# Migdal's theory of Landau–Pomeranchuk suppression

## Premises

**Student:** Each nucleus has a bremsstrahlung cross-section. Why can't I multiply it by the density and stop?

**Lecturer:** Because emission takes time, and all collisions within that time act on one amplitude. Put $\hbar=c=1$ and $e^2=4\pi\alpha$. An electron of mass $m$ and energy $E$ emits a photon of energy $k=yE$, and $dN/dk\,dx$ counts photons per unit energy and path. There are three premises.

1. Emission is treated to first order in $\alpha$, and the photon has its vacuum dispersion. Both $E$ and $E-k$ are much larger than $m$, and angles are small, so path equals time. Collisions are instantaneous and eikonal: they transfer transverse momentum $\mathbf q$ and preserve energy and helicity.
2. The medium is infinite and consists of static, uncorrelated point nuclei of charge $Ze$ and number density $n$. With screening length $1/\mu$, each has the cross-section $d\sigma=4Z^2\alpha^2\,d^2q/(q^2+\mu^2)^2$.
3. We work to leading order in $L=\ln(m/\mu)$, dropping constants beside this logarithm.

## The emission rate

**Student:** Then show me how long emission takes.

**Lecturer:** Let the photon and the outgoing electron have transverse momenta $\mathbf k_\perp$ and $\mathbf p'_\perp$, and define their relative momentum $\mathbf p=(1-y)\mathbf k_\perp-y\mathbf p'_\perp$. Expand each energy to second order in transverse momentum and mass. At fixed total momentum, the pair's energy exceeds the parent's by

$$\Delta E=\frac{p^2}{2M}+\nu,\qquad M=y(1-y)E,\qquad \nu=\frac{y^2m^2}{2M}. \tag{1}$$

Amplitudes from different emission times stay in phase for a time of order $1/\nu=2E(E-k)/(m^2k)$, which grows as the photon softens.

**Student:** That is kinematics. Where does the spin enter?

**Lecturer:** At the vertex. Take the axis along the photon, so that both electron four-momenta $P$ and $P'$ have transverse part $-\mathbf p/y$. Then $P\cdot P'-m^2=(p^2+y^2m^2)/[2(1-y)]$. The Dirac trace, averaged over the initial spin and summed over the final spin and both transverse polarisations $\epsilon$, gives

$$\overline{|\bar u'\,\gamma\cdot\epsilon\,u|^2}=\frac{4p^2}{y^2}+4(P\cdot P'-m^2)=\frac{2\,[Ap^2+y^4m^2]}{y^2(1-y)}, \tag{2}$$

where $A=1+(1-y)^2$. The first term in the bracket comes from helicity-conserving amplitudes, which are linear in $\mathbf p$. The second comes from helicity flip, which is independent of $\mathbf p$. When emissions with different momenta interfere, $p^2$ therefore becomes $\mathbf p_1\cdot\mathbf p_2$; the cross product cancels in the helicity sum.

**Student:** But the electron scatters before, between and after those two emissions. How can you follow all that?

**Lecturer:** Let the amplitude emit at time $0$ and its conjugate at time $t>0$. Earlier collisions change the incoming direction, on which the spectrum does not depend. Later ones drop out by unitarity, because we sum over final transverse momenta. The interval between is described by a medium-averaged propagator $K(\mathbf b,t;\mathbf b',0)$, where the photon–electron separation $\mathbf b$ is conjugate to $\mathbf p$.

Integration over the momenta sets $\mathbf b=\mathbf b'=0$ and turns $\mathbf p_1\cdot\mathbf p_2$ into $\nabla_b\cdot\nabla_{b'}$. Multiply (2) by the coupling and state normalisation $e^2/[8Ek(E-k)]$ and by the longitudinal phase space $dk/2\pi$. The two time orderings give twice the real part, so

$$k\frac{dN}{dk\,dx}=\frac{\alpha}{M^2}\,\mathrm{Re}\int_0^\infty dt\,\big[A\,\nabla_b\cdot\nabla_{b'}+y^4m^2\big](K-K_0)\Big|_{\mathbf b=\mathbf b'=0}. \tag{3}$$

**Student:** You have slipped in a subtraction.

**Lecturer:** $K_0$ is the vacuum propagator. Each of its momentum components contributes $\mathrm{Re}\int_0^\infty e^{-i\Delta E\,t}dt=\pi\delta(\Delta E)$, which vanishes because (1) makes $\Delta E$ positive. Subtracting it leaves the rate unchanged and removes the singularity at $t=0$.

## The medium as an oscillator

**Student:** The photon is neutral. Why should the medium care about its distance from the electron?

**Lecturer:** During the interval, the amplitude contains the pair and the conjugate contains the parent electron. The parent and the pair's centre of energy start together and have equal energy and momentum, so they stay together. The two electrons are therefore separated by $y\mathbf b$.

A collision gives them the relative phase $e^{iy\mathbf q\cdot\mathbf b}$. For uncorrelated nuclei the collisions form a Poisson process, so the average decays at the rate

$$\Gamma=n\int d\sigma\,\big(1-e^{iy\mathbf q\cdot\mathbf b}\big)\simeq\frac14\,\hat q\,y^2b^2,$$

$$\hat q=n\int^{q_{\max}}q^2\,d\sigma\simeq 8\pi nZ^2\alpha^2\ln\frac{q_{\max}}{\mu}. \tag{4}$$

Here I expanded the exponential and averaged over the direction of $\mathbf q$. The expansion holds up to $q_{\max}\sim1/(yb)$, and larger transfers add no logarithm. By premise 3 we may evaluate $\hat q$ at a typical $b$, which we shall determine afterwards. Then $K$ evolves with

$$H=\frac{p^2}{2M}+\nu-i\Gamma=\frac{p^2}{2M}+\nu+\frac12M\Omega^2b^2,$$

where $\Omega=(1-i)\omega$ and $\omega^2=\hat q\,y^2/(4M)$.

**Student:** An oscillator with a complex frequency? Does the ordinary propagator survive that?

**Lecturer:** It is analytic in $\Omega$, so it still solves $i\partial_tK=HK$:

$$K=\frac{M\Omega\,e^{-i\nu t}}{2\pi i\sin\Omega t}\exp\left\{\frac{iM\Omega\,[(b^2+b'^2)\cos\Omega t-2\,\mathbf b\cdot\mathbf b']}{2\sin\Omega t}\right\}.$$

With $z=i\Omega t$, the values at the origin are

$$K=\frac{M\Omega\,e^{-i\nu t}}{2\pi\sinh z},\qquad \nabla_b\cdot\nabla_{b'}K=\frac{M^2\Omega^2e^{-i\nu t}}{\pi\sinh^2z}.$$

For $K_0$, replace $\sinh z$ by $z$. Since $\mathrm{Re}\,z=\omega t$, scattering cuts off the interference after a time $1/\omega$. The competition between this time and $1/\nu$ defines

$$s=\frac{\nu}{4\omega},\qquad s^2=\frac{k\,m^4}{16E(E-k)\,\hat q}. \tag{5}$$

## The two integrals

**Lecturer:** Now rotate the time contour to $\arg t=-\pi/4$, where $z$ is real.

**Student:** Through the poles of $1/\sin\Omega t$?

**Lecturer:** They lie at nonzero integer multiples of $\pi/\Omega$, on the line through the origin at angle $+\pi/4$, outside the swept sector. The arc vanishes by Jordan's lemma. On the new contour $e^{-i\nu t}=e^{-az}$, with $a=\nu/\Omega=2(1+i)s$. Define Migdal's functions

$$G(s)=48s^2\int_0^\infty\Big(\frac1z-\frac1{\sinh z}\Big)e^{-2sz}\sin 2sz\,dz,$$

$$\phi(s)=24s^2\int_0^\infty\Big(\coth z-\frac1z\Big)e^{-2sz}\sin 2sz\,dz. \tag{6}$$

With $dt=dz/(i\Omega)$, the helicity-flip integral in (3) is

$$I_0=\frac{M}{2\pi}\,\mathrm{Im}\int_0^\infty\Big(\frac1{\sinh z}-\frac1z\Big)e^{-az}dz=\frac{M\,G}{96\pi s^2}.$$

The gradient integral is

$$I_1=\mathrm{Re}\,\frac{M^2\Omega}{i\pi}\int_0^\infty\Big(\frac1{\sinh^2z}-\frac1{z^2}\Big)e^{-az}dz.$$

Its bracket is minus the derivative of $\coth z-1/z$, a function that vanishes at $z=0$. Integration by parts, with $a\Omega=\nu$, gives

$$I_1=\mathrm{Re}\,\frac{iM^2\nu}{\pi}\int_0^\infty\Big(\coth z-\frac1z\Big)e^{-az}dz=\frac{M^2\nu\,\phi}{24\pi s^2}.$$

Insert both in (3), using $y^4m^2/M=2\nu y^2$ and $\nu/s^2=8\hat q/m^2$:

$$k\frac{dN}{dk\,dx}=\frac{\alpha}{M^2}\big[AI_1+y^4m^2I_0\big]=\frac{\alpha\hat q}{6\pi m^2}\big[y^2G+2\phi A\big]. \tag{7}$$

## Fixing the logarithm

**Student:** You still owe me the typical $b$ inside $\hat q$.

**Lecturer:** In a time $t$ the separation spreads to $b^2\sim t/M$. For large $s$ the available time is $1/\nu$, so $b\sim1/(ym)$ and $q_{\max}\sim m$. For small $s$ it is $1/\omega$, and $M\omega=y^2m^2/(8s)$ gives $q_{\max}\sim m/\sqrt s$. Hence $\hat q=8\pi nZ^2\alpha^2L\,\xi$, with

$$\xi(s)=\begin{cases}1,&s\ge1,\\ 1+\dfrac{\ln(1/s)}{2L},&s<1.\end{cases} \tag{8}$$

Joining the branches at $s=1$ is a convention: moving the joint changes $L\xi$ by a constant, which premise 3 drops. Define

$$\frac1{X_0}=\frac{4\alpha^3Z^2nL}{m^2},\qquad E_{\rm LPM}=\frac{\alpha m^2X_0}{4\pi}. \tag{9}$$

In ordinary units, $E_{\rm LPM}$ is 7.7 TeV per centimetre of $X_0$. Now $\hat q=2\pi m^2\xi/(\alpha X_0)=m^4\xi/(2E_{\rm LPM})$, and (7) and (5) become Migdal's result:

$$\boxed{\;k\frac{dN}{dk\,dx}=\frac{\xi}{3X_0}\Big\{y^2G(s)+2\big[1+(1-y)^2\big]\phi(s)\Big\}\;} \tag{10}$$

$$s^2=\frac{k\,E_{\rm LPM}}{8E(E-k)\,\xi(s)}. \tag{11}$$

It holds under premises 1–3, with (11) solved for $s$ at each photon energy.

## The limits

**Student:** My independent nuclei had better be in there somewhere.

**Lecturer:** They are the limit $s\gg1$. Small $z$ then dominates (6), where the brackets reduce to $z/6$ and $z/3$. Since $\int_0^\infty z\,e^{-2sz}\sin2sz\,dz=1/(8s^2)$, both $G$ and $\phi$ tend to 1, and

$$k\frac{dN}{dk\,dx}\to\frac1{X_0}\Big(\frac43-\frac43y+y^2\Big). \tag{12}$$

This is the Bethe–Heitler spectrum for complete screening, proportional to $n$. Its integral over $k$ is $E/X_0$, which identifies $X_0$ as the radiation length.

**Student:** And when scattering cuts the emission short?

**Lecturer:** For $s\ll1$ the integral for $\phi$ is dominated by $z\sim1/s$, where its bracket tends to 1, so the integral tends to $1/(4s)$. In $G$, the $1/z$ term integrates to $\pi/4$, while the $1/\sinh z$ term is of order $s$. Thus

$$\phi\to6s,\qquad G\to12\pi s^2.$$

For $y\ll1$, equation (11) reads $s^2=k/(8\xi k_{\rm LPM})$, with $k_{\rm LPM}=E^2/E_{\rm LPM}$. For soft photons with $k\ll k_{\rm LPM}$, the right side of (10) becomes $8\xi s/X_0$, so

$$\frac{dN}{dk\,dx}\to\frac1{EX_0}\sqrt{\frac{8\,\xi\,E_{\rm LPM}}{k}}. \tag{13}$$

Apart from the logarithm in $\xi$, the photon spectrum goes as $k^{-1/2}$ instead of $1/k$. It also scales as $\sqrt n$, so no cross-section per nucleus, multiplied by the density, can reproduce it.

## Electrons of 25 GeV in gold

**Student:** Is the effect large enough to matter at 25 GeV?

**Lecturer:** Take the nuclear charge of gold, $Z=$ 79, with an assumed number density of 6 × 10²² cm⁻³ and an assumed screening length of 0.12 Å. The results belong to this model of gold. They are $L=$ 3.44, $X_0=$ 0.335 cm, $E_{\rm LPM}=$ 2.58 TeV and $k_{\rm LPM}=$ 243 MeV.

**Student:** You gave the photon its vacuum dispersion, in a medium full of electrons.

**Lecturer:** Treat those electrons as a free gas, with $\omega_p^2=4\pi\alpha Zn/m$, so that $\omega_p=$ 80.8 eV. The photon's energy rises by $\omega_p^2/(2k)$, which changes $\nu$ by the fraction $(1-y)[E\omega_p/(mk)]^2$. This is 3.9 per cent at 20 MeV and falls with increasing $k$, so we start there and keep premise 1.

Solving (11) with (8), and integrating (6), gives the ratio $R$ of Migdal's spectrum (10) to the Bethe–Heitler spectrum (12):

| $k$ (MeV) | $s$ | $\xi$ | $\phi$ | $G$ | $R$ |
|---|---|---|---|---|---|
| 20 | 0.0872 | 1.35 | 0.403 | 0.169 | 0.55 |
| 50 | 0.142 | 1.28 | 0.564 | 0.328 | 0.72 |
| 100 | 0.205 | 1.23 | 0.694 | 0.493 | 0.85 |
| 200 | 0.297 | 1.18 | 0.814 | 0.672 | 0.96 |

The suppression deepens as the photon softens. At 20 MeV the model radiates 55 per cent of what independent nuclei would give.

A gap opens below about $k_{\rm LPM}=$ 243 MeV between Migdal's spectrum (10) and the nearly flat Bethe–Heitler spectrum (12), both plotted in units of $1/X_0$ for electrons of 25 GeV in this model of gold. At higher photon energies the two stay close. Migdal's curve lies slightly higher there because $\xi$ still exceeds 1 as $\phi$ approaches 1, an excess within the constants that premise 3 drops.

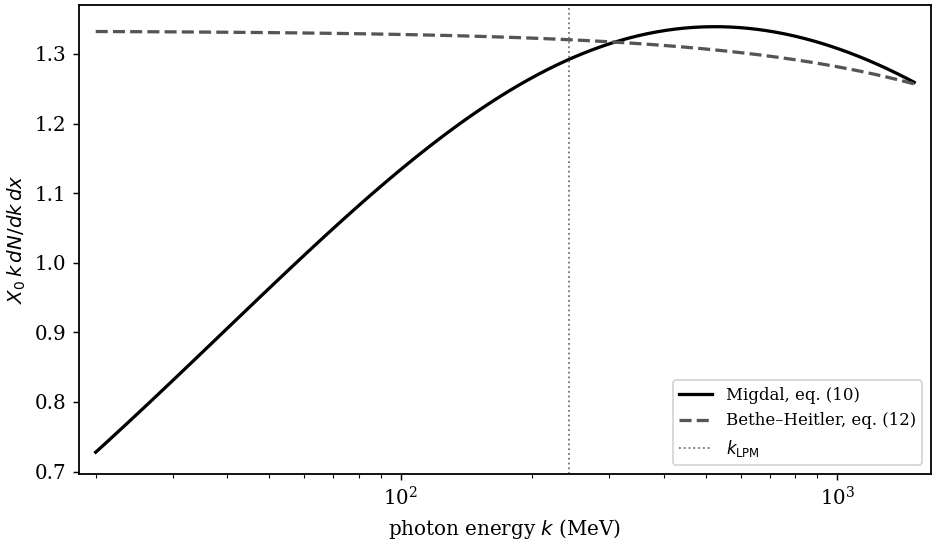

